\section*{Geometric energy error of uncoupled mode space}

\subsection*{1. Premises and conventions}

A film occupies $|y|<W(x)/2$. Its mid-plane $y=0$ is flat, and its thickness $W(x)>0$ is smooth and periodic in $x$. The film is uniform along $z$.
\begin{itemize}
\item One parabolic band with isotropic, constant effective mass $m^*$; no potential inside the film.
\item Hard walls: $\psi=0$ at $y=\pm W(x)/2$.
\item Periodic boundary conditions over one period of $x$, and zero wavenumber along $z$.
\item Energies are measured from the band edge. The Hamiltonian is real, so real functions suffice.
\end{itemize}
Write
\begin{equation}
\kappa=\frac{\hbar^2}{2m^*},\qquad g(x)=\frac{W'(x)}{W(x)} .
\end{equation}
The energy of a normalised state is the quadratic form
\begin{equation}
Q[\psi]=\kappa\int dx\int_{-W/2}^{W/2}dy\,\left[(\partial_x\psi)^2+(\partial_y\psi)^2\right],
\end{equation}
and the eigenvalues are its stationary values at fixed norm.

At fixed $x$ the transverse functions and energies are
\begin{equation}
\phi_n(y;x)=\sqrt{\frac{2}{W}}\,\sin\!\left[n\pi\left(\frac{y}{W}+\frac12\right)\right],\qquad
E_n(x)=\kappa\,\frac{n^2\pi^2}{W(x)^2},\qquad n=1,2,\dots
\end{equation}
The uncoupled solver examined here sets $\psi=\chi(x)\phi_n(y;x)$ and drops every $x$-derivative of $\phi_n$. It solves
\begin{equation}
H_n\chi=\mathcal E_0\chi,\qquad H_n=-\kappa\frac{d^2}{dx^2}+E_n(x),\qquad \int\chi^2dx=1 .
\end{equation}
The task is to find what this omits.

\subsection*{2. Map to a strip of constant width}

Put $s=y/W(x)$, so that $|s|<1/2$, and
\begin{equation}
\psi(x,y)=W(x)^{-1/2}\,u(x,s).
\end{equation}
Since $dy=W\,ds$, the norm is preserved: $\int\!\!\int\psi^2dy\,dx=\int\!\!\int u^2ds\,dx$. At fixed $y$, $\partial_x s=-gs$, and $\partial_xW^{-1/2}=-\tfrac12 gW^{-1/2}$. The chain rule gives
\begin{equation}
\partial_x\psi=W^{-1/2}\left(\partial_xu-g\,Du\right),\qquad D=s\,\partial_s+\tfrac12,
\qquad \partial_y\psi=W^{-3/2}\partial_su .
\end{equation}
Hence
\begin{equation}
Q=\kappa\int\!\!\int\left[(\partial_xu-g\,Du)^2+W^{-2}(\partial_su)^2\right]ds\,dx .
\end{equation}
No approximation has been made. The walls now lie at $s=\pm1/2$, and the transverse functions no longer depend on $x$:
\begin{equation}
f_n(s)=\sqrt2\,\sin\!\left[n\pi\left(s+\tfrac12\right)\right].
\end{equation}
The whole effect of the derivatives of $\phi_n$ sits in $gD$, because $\partial_x\phi_n=-gW^{-1/2}Df_n$.

\textbf{Antisymmetry of $D$.} For two functions $v,u$ of $s$,
\begin{equation}
v\,Du+u\,Dv=\partial_s(s\,uv).
\end{equation}
If $uv=0$ at both walls, integration gives $\langle v,Du\rangle=-\langle Dv,u\rangle$, where $\langle\cdot,\cdot\rangle$ is the integral over $s$. In particular $\langle f_n,Df_n\rangle=0$.

\subsection*{3. The missing diagonal energy}

Insert $u=\chi(x)f_n(s)$ into $Q$ and keep all terms:
\begin{equation}
Q=\int\left[\kappa\chi'^2+E_n\chi^2\right]dx
-2\kappa\langle f_n,Df_n\rangle\int g\chi\chi'dx
+\kappa\langle Df_n,Df_n\rangle\int g^2\chi^2dx .
\end{equation}
The middle term vanishes by antisymmetry. The first integral is the form of $H_n$. The last term is a potential energy
\begin{equation}
\Delta_n(x)=\kappa\,g(x)^2\,c_n,\qquad c_n=\langle Df_n,Df_n\rangle .
\end{equation}

\textbf{The coefficient.} Expand the square:
\begin{equation}
c_n=\tfrac14\int f_n^2\,ds+\int s f_nf_n'\,ds+\int s^2f_n'^2\,ds .
\end{equation}
Normalisation makes the first term $1/4$. In the second, $f_nf_n'=\tfrac12(f_n^2)'$; integration by parts gives $-1/2$. For the third set $r=s+1/2$ and use $2\cos^2\alpha=1+\cos2\alpha$:
\begin{equation}
\int s^2f_n'^2ds=n^2\pi^2\int_0^1\left(r-\tfrac12\right)^2\left[1+\cos(2n\pi r)\right]dr .
\end{equation}
The constant part of the integral is $1/12$. For the oscillating part, two integrations by parts give, for any nonzero even integer $p$,
\begin{equation}
\int_0^1\left(r-\tfrac12\right)^2\cos(p\pi r)\,dr=\frac{2}{p^2\pi^2}.
\end{equation}
With $p=2n$ this is $1/(2n^2\pi^2)$. The third term is therefore $n^2\pi^2/12+1/2$, and
\begin{equation}
c_n=\frac{n^2\pi^2}{12}+\frac14 .
\end{equation}
The missing diagonal energy is
\begin{equation}
\boxed{\;\Delta_n(x)=\frac{\hbar^2}{2m^*}\left(\frac{W'}{W}\right)^2\left(\frac{n^2\pi^2}{12}+\frac14\right)\;}
\end{equation}
It is non-negative. Relative to the local confinement energy it is
\begin{equation}
\frac{\Delta_n}{E_n}=W'^2\left(\frac1{12}+\frac{1}{4n^2\pi^2}\right),
\end{equation}
so at fixed $x$ with $W'\neq0$ the diagonal term $\Delta_n$ grows with $n$, while its ratio to $E_n$ falls towards $W'^2/12$.

\subsection*{4. Coupling between modes}

\textbf{Matrix elements.} Let $D_{mn}=\langle f_m,Df_n\rangle$ and $C_{mn}=\langle Df_m,Df_n\rangle$. For $m\ne n$ the constant $\tfrac12$ in $D$ drops out of $D_{mn}$ by orthogonality, and
\begin{equation}
D_{mn}=n\pi\int_0^1\left(r-\tfrac12\right)\left[\sin((m+n)\pi r)+\sin((m-n)\pi r)\right]dr .
\end{equation}
For a nonzero integer $p$, $\int_0^1(r-\tfrac12)\sin(p\pi r)\,dr$ equals $-1/(p\pi)$ if $p$ is even and $0$ if $p$ is odd. Thus
\begin{equation}
D_{mn}=-\frac{2mn}{m^2-n^2}\quad(m-n\text{ even},\ m\neq n),\qquad D_{mn}=0\ \text{otherwise}.
\end{equation}
In $C_{mn}$ with $m\ne n$, the terms containing one factor $s$ combine to $\tfrac12\int s(f_mf_n)'ds=-\tfrac12\int f_mf_n\,ds=0$. What remains is $\int s^2f_m'f_n'ds$. The cosine integral of Section 3 gives, for $m-n$ even,
\begin{equation}
C_{mn}=2mn\left[\frac1{(m-n)^2}+\frac1{(m+n)^2}\right]=\frac{4mn(m^2+n^2)}{(m^2-n^2)^2},
\end{equation}
while $C_{nn}=c_n$. For $m-n$ odd, $C_{mn}=0$, because $D$ preserves parity in $s$.

\textbf{Coupled equations.} Make $Q$ stationary for a finite sum $u=\sum_m\chi_mf_m$. Integration by parts in $x$ gives
\begin{equation}
H_n\chi_n+\kappa g^2\sum_mC_{nm}\chi_m+\kappa\sum_{m\ne n}D_{nm}\left(2g\chi_m'+g'\chi_m\right)=\mathcal E\chi_n .
\end{equation}
The leading intermode coupling is linear in $g$ and its derivative; the diagonal term $\Delta_n$ is quadratic.

\textbf{Completeness check.} The $f_m$ form a complete orthonormal set, so Parseval's theorem requires $\sum_mD_{mn}^2=c_n$. For $n=1$ put $m=2k+1$:
\begin{equation}
\sum_{k=1}^\infty\frac14\left(\frac1k+\frac1{k+1}\right)^2
=\frac14\left[\frac{\pi^2}{6}+\left(\frac{\pi^2}{6}-1\right)+2\right]=\frac{\pi^2}{12}+\frac14=c_1 .
\end{equation}

\subsection*{5. Energy shift through second order}

Replace $g$ by $\lambda g$ in $gD$, leaving $W(x)$ in $E_n(x)$ unchanged. Then $\lambda=0$ is the uncoupled solver without derivatives, $\lambda=1$ is the full problem, and powers of $\lambda$ count powers of $W'/W$. The form becomes $Q_\lambda=Q_0+\lambda q_1+\lambda^2q_2$, with polar forms
\begin{equation}
q_1(v,u)=-\kappa\int\!\!\int g\left[\partial_xv\,Du+Dv\,\partial_xu\right]ds\,dx,\qquad
q_2(v,u)=\kappa\int\!\!\int g^2\,Dv\,Du\,ds\,dx .
\end{equation}

\textbf{Why an expansion exists.} Since $|s|\le1/2$,
\begin{equation}
\|g\,Du\|\le\tfrac12\max|W'|\,\|W^{-1}\partial_su\|+\tfrac12\max|g|\,\|u\| ,
\end{equation}
so $q_1$ and $q_2$ are bounded relative to $Q_0$ plus a multiple of the norm squared. By Kato's theorem for holomorphic families of forms, an isolated simple eigenvalue is analytic in $\lambda$ near $0$.

\textbf{Separation premise.} $\mathcal E_0$ is a simple eigenvalue of $H_n$, and it lies at a distance of at least $G>0$ from the spectrum of every $H_m$ with $m\neq n$ and $m-n$ even. Modes of the other parity do not couple.

\textbf{First order.} With $u_0=\chi f_n$,
\begin{equation}
q_1(u_0,u_0)=-2\kappa\langle f_n,Df_n\rangle\int g\chi\chi'dx=0 .
\end{equation}

\textbf{The source term.} Integrate the first part of $q_1(v,u_0)$ by parts in $x$, and use the antisymmetry of $D$ in the second:
\begin{equation}
q_1(v,u_0)=\int\!\!\int v\,w\,ds\,dx,\qquad w=\kappa\,h(x)\,Df_n(s),\qquad h=2g\chi'+g'\chi .
\end{equation}
Because $Df_n$ is orthogonal to $f_n$, $w$ has no component in mode $n$.

\textbf{Second order.} Write $u=u_0+\lambda u_1+\dots$ with $u_1$ orthogonal to $u_0$. Let $H^{(0)}$ be the operator of $Q_0$, which acts as $H_m$ in mode $m$. The terms linear in $\lambda$ give
\begin{equation}
(H^{(0)}-\mathcal E_0)u_1=-w\quad\Rightarrow\quad u_1=-(H^{(0)}-\mathcal E_0)^{-1}w ,
\end{equation}
where the inverse acts on modes $m\neq n$ of equal parity and exists by the separation premise. Testing the $\lambda^2$ terms with $u_0$ gives $\mathcal E_2=q_2(u_0,u_0)+q_1(u_0,u_1)$, or
\begin{equation}
\mathcal E_2=\bar\Delta_n-S_n,\qquad \bar\Delta_n=\int\Delta_n\chi^2dx,
\end{equation}
\begin{equation}
S_n=\kappa^2\sum_{m\ne n}D_{mn}^2\int h\,(H_m-\mathcal E_0)^{-1}h\,dx .
\end{equation}
Both parts are quadratic in $W'/W$. The linear coupling thus shifts a separated level at the same formal order as the diagonal term, and the two must be compared by size.

\textbf{Bound on the coupling part.} The inverse has norm at most $1/G$, and $\sum_mD_{mn}^2=c_n$. Therefore
\begin{equation}
|S_n|\le B_n=\frac{\kappa^2c_n}{G}\int h^2dx,\qquad
\frac{B_n}{\bar\Delta_n}=\frac{\kappa}{G}\,\frac{\int(2g\chi'+g'\chi)^2dx}{\int g^2\chi^2dx}.
\end{equation}
If $x$ is stretched by a factor $\ell$ in both $g$ and $\chi$, the last quotient of integrals scales as $\ell^{-2}$. At fixed $G$, the diagonal term is therefore the leading part of the second-order error when both $g$ and $\chi$ vary slowly enough in $x$.

\textbf{Lowest state.} For $n=1$ the coupled modes are $m=3,5,\dots$. The kinetic term is non-negative, so
\begin{equation}
G=\frac{9\pi^2\kappa}{W_{\max}^2}-\mathcal E_0
\end{equation}
is a valid separation when it is positive. Then $S_1\ge0$. In addition, the trial function $\chi f_1$ has full energy $\mathcal E_0+\bar\Delta_1$, so the variational principle gives, at $\lambda=1$ and without expansion,
\begin{equation}
\mathcal E\le\mathcal E_0+\bar\Delta_1 .
\end{equation}

\subsection*{6. Illustration: germanium film with long-wavelength thickness variation}

Model the film by hard walls and an assumed isotropic mass of 0.2 free-electron masses. The energies below belong to this model. Take
\begin{equation}
W(x)=W_0\,e^{a\cos qx},\qquad g=-aq\sin qx,
\end{equation}
with $W_0=$ 5 nm, $a=$ 0.1 and period $2\pi/q=$ 50 nm. The thickness runs from 4.52 nm to 5.53 nm.

\textbf{Matrices.} Use plane waves $e^{ijqx}$ with $|j|\le7$ and the modes $m=1,3,5,7$. In units of $\kappa q^2$, with $P=(\pi/qW_0)^2$, the elements between $(j',m')$ and $(j,m)$ are:
\begin{itemize}
\item longitudinal kinetic energy: $j^2\,\delta_{j'j}\,\delta_{m'm}$;
\item confinement: $Pm^2I_{|j'-j|}(-2a)\,\delta_{m'm}$, with $I_k$ the modified Bessel function, from the Fourier series of $e^{-2a\cos qx}$;
\item linear coupling: $-\tfrac a2(j'^2-j^2)D_{m'm}$ for $|j'-j|=1$, otherwise zero;
\item quadratic term: $a^2C_{m'm}\left(\tfrac12\delta_{j'j}-\tfrac14\delta_{|j'-j|,2}\right)$.
\end{itemize}
The first two items restricted to $m=1$ are the uncoupled solver. All four give the coupled problem in this basis.

\textbf{Results for the lowest state.}
\begin{center}
\begin{tabular}{ll}
uncoupled energy $\mathcal E_0$ & 65.8 meV\\
largest local $\Delta_1(x)$ & 32.3 $\mu$eV\\
missing diagonal energy $\bar\Delta_1$ & 8.35 $\mu$eV\\
coupling part $S_1$, from $m=3,5,7$ & 0.144 $\mu$eV\\
bound $B_1$ & 0.281 $\mu$eV\\
second-order shift $\bar\Delta_1-S_1$ & 8.21 $\mu$eV\\
shift from coupled diagonalisation & 8.22 $\mu$eV
\end{tabular}
\end{center}
The average $\bar\Delta_1$ is smaller than the largest local value because $\chi^2$ weights $\sin^2qx$. The bound $B_1$ is less than a tenth of $\bar\Delta_1$, so in this model the diagonal geometric term supplies most of the second-order error. The coupled diagonalisation gives a shift between $\bar\Delta_1-B_1$ and $\bar\Delta_1$. Adding $\Delta_1(x)$ to the uncoupled equation restores the diagonal part without adding another mode.

The period $2\pi/q$ is varied in the plot at fixed $W_0=$ 5 nm, $a=$ 0.1 and mass 0.2 $m_e$, with the lowest-state energy shift divided by $\bar\Delta_1$. As the period grows, the shift from coupled diagonalisation approaches the diagonal term alone, and the lower curve set by the bound $B_1$ closes in on the same value.

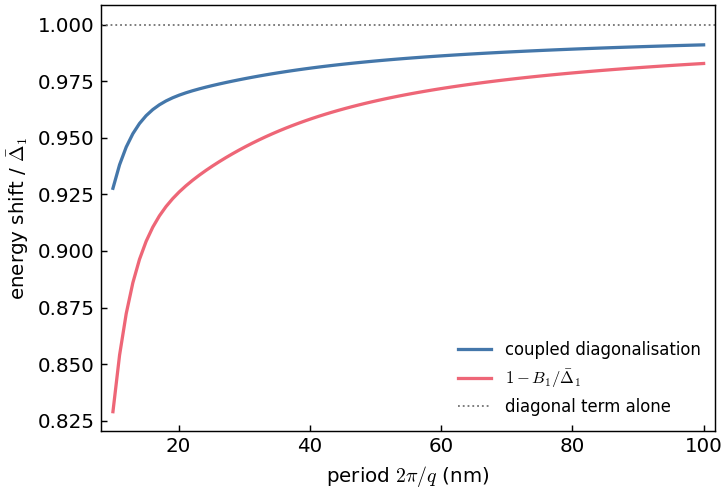

